# Why is the pairing term squared in the effective diffusivity of lithium in boron-doped silicon?

**Question.** I model lithium donors in uniformly boron-doped silicon at 100 °C. Free lithium ions have density $f$ and diffusivity $D$. They form pairs with immobile boron acceptors of density $N_A$, in local equilibrium with a constant $K$, and the pairs do not move. A fraction $f/C$ of the total lithium density $C$ is free, so I wrote the flux as $-D\,(f/C)\,\partial C/\partial x$. This gives

$$D\Big/\left[1+\frac{KN_A}{1+Kf}\right].$$

The formula I was given, for zero internal field, has $(1+Kf)^2$ in place of $1+Kf$. Which one is right, and what does it give for numbers of my kind?

---

**Answer.** The square is right. The flux follows the gradient of the free density, so the factor that multiplies $D$ is the derivative $df/dC$ and not the ratio $f/C$:

$$\boxed{D_{\rm eff}=D\,\frac{df}{dC}=\frac{D}{1+\dfrac{KN_A}{(1+Kf)^2}}}$$

## Premises

1. Transport is along $x$, and $D$, $K$ and the temperature are uniform and constant.
2. $N_A$ counts all acceptors, paired and unpaired. It is uniform and constant in time.
3. An acceptor binds at most one lithium ion. The pair density is $P$, so $N_A-P$ acceptors are unpaired.
4. Pairs and acceptors are immobile. Free ions move by Fick's law with the flux $J=-D\,\partial f/\partial x$. The internal field is set to zero.
5. Pairing is in local equilibrium, with the constant defined by the unpaired acceptors:

$$K=\frac{P}{f\,(N_A-P)}.$$

With this convention $K$ has the dimension of a volume.

6. Lithium is neither created nor lost, and it is either free or paired, so $C=f+P$.

## Step 1: the pair density

Multiply out the equilibrium condition and collect the terms in $P$:

$$P=KfN_A-KfP\quad\Longrightarrow\quad P\,(1+Kf)=KfN_A .$$

Hence

$$P=\frac{KN_Af}{1+Kf},\qquad C=f+\frac{KN_Af}{1+Kf}.$$

The pair density is proportional to $f$ for $Kf\ll1$ and tends to $N_A$ for $Kf\gg1$. This saturation is what separates $df/dC$ from $f/C$.

## Step 2: the balance of lithium

Let $R$ be the net rate at which free ions turn into pairs, per volume. The two populations obey

$$\frac{\partial f}{\partial t}=D\frac{\partial^2 f}{\partial x^2}-R,\qquad \frac{\partial P}{\partial t}=R .$$

Local equilibrium does not mean $R=0$ in these balances. It means that pairing and dissociation are each fast compared with their difference $R$, so that the ratio in premise 5 holds while $P$ changes. The sum of the two equations removes $R$:

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 f}{\partial x^2}=-\frac{\partial J}{\partial x}.$$

The total density is stored in both populations but carried by one of them.

## Step 3: from the free to the total gradient

Differentiate $C(f)$ at fixed $N_A$. The quotient rule gives

$$\frac{d}{df}\,\frac{f}{1+Kf}=\frac{(1+Kf)-Kf}{(1+Kf)^2}=\frac{1}{(1+Kf)^2},$$

and therefore

$$\frac{dC}{df}=1+\frac{KN_A}{(1+Kf)^2}.$$

This is positive, so $C$ rises with $f$ and the relation can be inverted. Because $N_A$ is uniform, $C$ depends on position through $f$ alone, and the chain rule reads

$$\frac{\partial f}{\partial x}=\frac{1}{dC/df}\,\frac{\partial C}{\partial x}.$$

Put this into Fick's law:

$$J=-\frac{D}{1+KN_A/(1+Kf)^2}\,\frac{\partial C}{\partial x}=-D_{\rm eff}\frac{\partial C}{\partial x}.$$

The balance of step 2 becomes

$$\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left(D_{\rm eff}\frac{\partial C}{\partial x}\right),$$

which is the stated result. $D_{\rm eff}$ depends on the local density and stays inside the outer derivative.

For the free density the same coefficient stands outside. With $\partial C/\partial t=(dC/df)\,\partial f/\partial t$, step 2 gives

$$\frac{\partial f}{\partial t}=D_{\rm eff}\,\frac{\partial^2 f}{\partial x^2}.$$

## Where the first power came from

The free fraction is indeed

$$\frac fC=\frac{1}{1+KN_A/(1+Kf)} .$$

But $f=(f/C)\,C$ is a product of two quantities that both vary with position:

$$\frac{\partial f}{\partial x}=\frac fC\,\frac{\partial C}{\partial x}+C\,\frac{\partial}{\partial x}\!\left(\frac fC\right).$$

Your flux keeps the first term and drops the second. Where $C$ is higher, a larger share of the acceptors is occupied and a larger fraction of the lithium is free. The second term thus has the sign of the first, and your expression is too small at any $f>0$. The formulas show the same: for $f>0$, $(1+Kf)^2>1+Kf$, so $D_{\rm eff}>Df/C$. In the limit $f\to0$ both expressions tend to $D/(1+KN_A)$.

## Step 4: the result in terms of the total density

If $C$ is the known quantity, $f$ has to be found from it. Multiply the expression for $C$ by $1+Kf$, divide by $K$ and collect powers of $f$:

$$f^2+\left(N_A-C+\frac1K\right)f-\frac CK=0 .$$

The product of the roots is $-C/K<0$, so one root is positive. It is

$$f=\frac12\left[C-N_A-\frac1K+S\right],\qquad S=\sqrt{\left(C-N_A-\frac1K\right)^2+\frac{4C}{K}} .$$

With $u=C-N_A+1/K$, the expression under the root can be rewritten:

$$\left(u-\frac2K\right)^2+\frac{4C}{K}=u^2-\frac{4}{K}\left(u-\frac1K-C\right)=u^2+\frac{4N_A}{K}.$$

Thus $S=\sqrt{u^2+4N_A/K}$ and $dS/dC=u/S$. Differentiating $f$ gives

$$D_{\rm eff}=D\frac{df}{dC}=\frac D2\left[1+\frac{u}{\sqrt{u^2+4N_A/K}}\right].$$

Three consequences follow:

- For $C\to0$, $D_{\rm eff}\to D/(1+KN_A)$: the acceptors slow the lithium most.
- For $C\to\infty$, $D_{\rm eff}\to D$: added lithium finds the acceptors occupied.
- If $KN_A>1$, $D_{\rm eff}=D/2$ at $C=N_A-1/K$, where $u=0$.

A steady flux gives a check. Let a slab of thickness $L$ have total density $C_1$ at one face and zero at the other, and let $f_1$ be the free density that belongs to $C_1$. Integrating $J=-D_{\rm eff}\,\partial C/\partial x$ across the slab gives

$$J=\frac1L\int_0^{C_1}D_{\rm eff}\,dC=\frac DL\int_0^{C_1}\frac{df}{dC}\,dC=\frac{Df_1}{L}.$$

This is the flux of free ions with a linear profile. In the steady state the pairs are full to their local equilibrium value and cause no further delay.

## If the boron is not uniform

Premise 2 matters. If $N_A$ depends on $x$, the gradient of $C$ has a second part:

$$\frac{\partial C}{\partial x}=\frac{dC}{df}\,\frac{\partial f}{\partial x}+\frac{Kf}{1+Kf}\,\frac{dN_A}{dx},$$

where $dC/df$ is taken at fixed $N_A$. Solving for $\partial f/\partial x$ gives

$$J=-D_{\rm eff}\left[\frac{\partial C}{\partial x}-\frac{Kf}{1+Kf}\,\frac{dN_A}{dx}\right].$$

The coefficient of $\partial C/\partial x$ is unchanged, but a gradient of boron now drives lithium towards the higher boron density.

## What the zero-field premise leaves out

Lithium ions are positive and unpaired boron is negative, so a lithium gradient also changes the hole density $h$. To estimate the resulting field, take ionised acceptors, local neutrality, neutral pairs, non-degenerate holes without net current, and no electrons in the charge balance. Let $C<N_A$. Then

$$h=(N_A-P)-f=N_A-C .$$

Zero hole current, with the Einstein relation for holes, sets the field to

$$E=\frac{k_BT}{q}\,\frac1h\frac{\partial h}{\partial x}=-\frac{k_BT}{q}\,\frac{1}{N_A-C}\,\frac{\partial C}{\partial x}.$$

With the Einstein relation for the ions, their drift flux is

$$J_E=\frac{qD}{k_BT}\,fE=-\frac{Df}{N_A-C}\,\frac{\partial C}{\partial x}.$$

It has the direction of the diffusion flux, and the ratio of the two is

$$\rho=\frac{J_E}{J}=\frac{f}{N_A-C}\,\frac{dC}{df}.$$

For $f\to0$, $f\,dC/df\to C$, so $\rho\to C/(N_A-C)$. The ratio vanishes as the lithium becomes dilute relative to boron. With this field the coefficient of $-\partial C/\partial x$ is $D_{\rm eff}(1+\rho)$.

## Numerical illustration

Take a model of your case at 100 °C with a boron density $N_A=$ 10¹⁷ cm$^{-3}$ and a local total lithium density $C=$ 10¹⁶ cm$^{-3}$. The diffusivity $D=$ 4 × 10⁻¹² cm$^2$/s and the pairing constant $K=$ 10⁻¹⁶ cm$^3$ are assumed values at this temperature, so the results belong to the model.

First find the free density. Here $KN_A=$ 10, and the positive root of step 4 is

- $f=$ 9.90 × 10¹⁴ cm$^{-3}$,
- $P=C-f=$ 9.01 × 10¹⁵ cm$^{-3}$,
- $Kf=$ 0.0990.

Then insert $f$ into the result:

| Quantity | Value in cm$^2$/s |
|---|---|
| $D_{\rm eff}$, zero field | 4.31 × 10⁻¹³ |
| $Df/C$, from the free fraction | 3.96 × 10⁻¹³ |
| $D/(1+KN_A)$, dilute limit | 3.64 × 10⁻¹³ |

The zero-field diffusivity is 0.108 times that of the free ions. The free-fraction expression gives 0.919 times the correct zero-field value.

Step 4 gives both expressions as functions of the total lithium density $C$, plotted here relative to $D$ with $N_A=$ 10¹⁷ cm$^{-3}$ and $K=$ 10⁻¹⁶ cm$^3$ held fixed. They approach each other at low and at high $C$, but in between $D_{\rm eff}$ rises earlier. At the marked density $C=N_A-1/K$ it has reached $D/2$, while the free fraction is still well below 1/2.

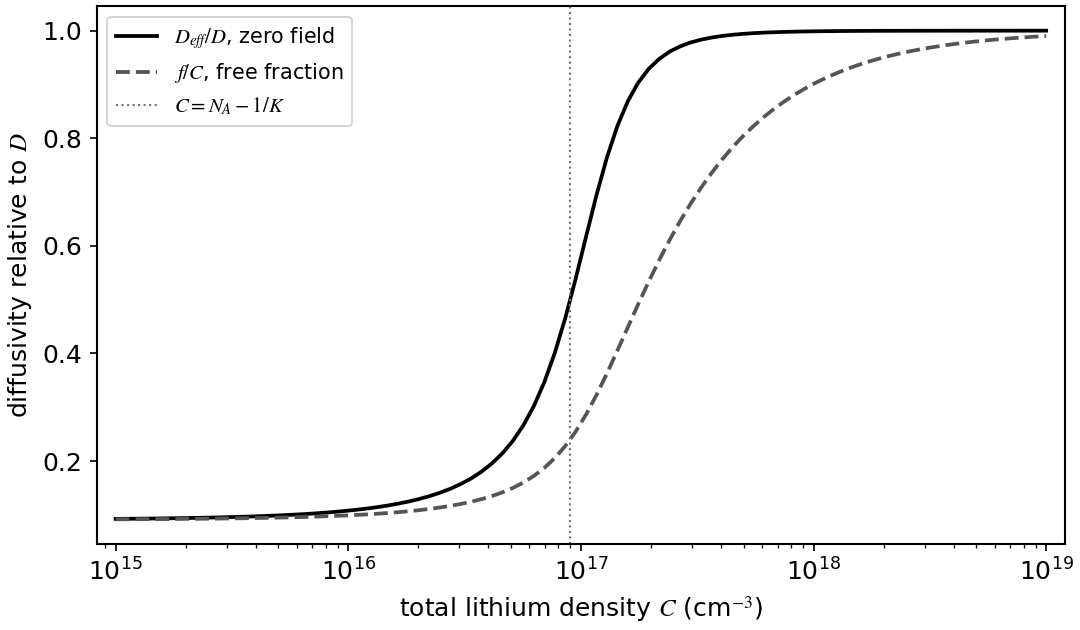

For the same densities $\rho=$ 0.102. The field of the preceding section would therefore raise the coefficient from 4.31 × 10⁻¹³ to 4.75 × 10⁻¹³ cm$^2$/s. Under the zero-field premise of your question, the answer is **$D_{\rm eff}=$ 4.31 × 10⁻¹³ cm$^2$/s**.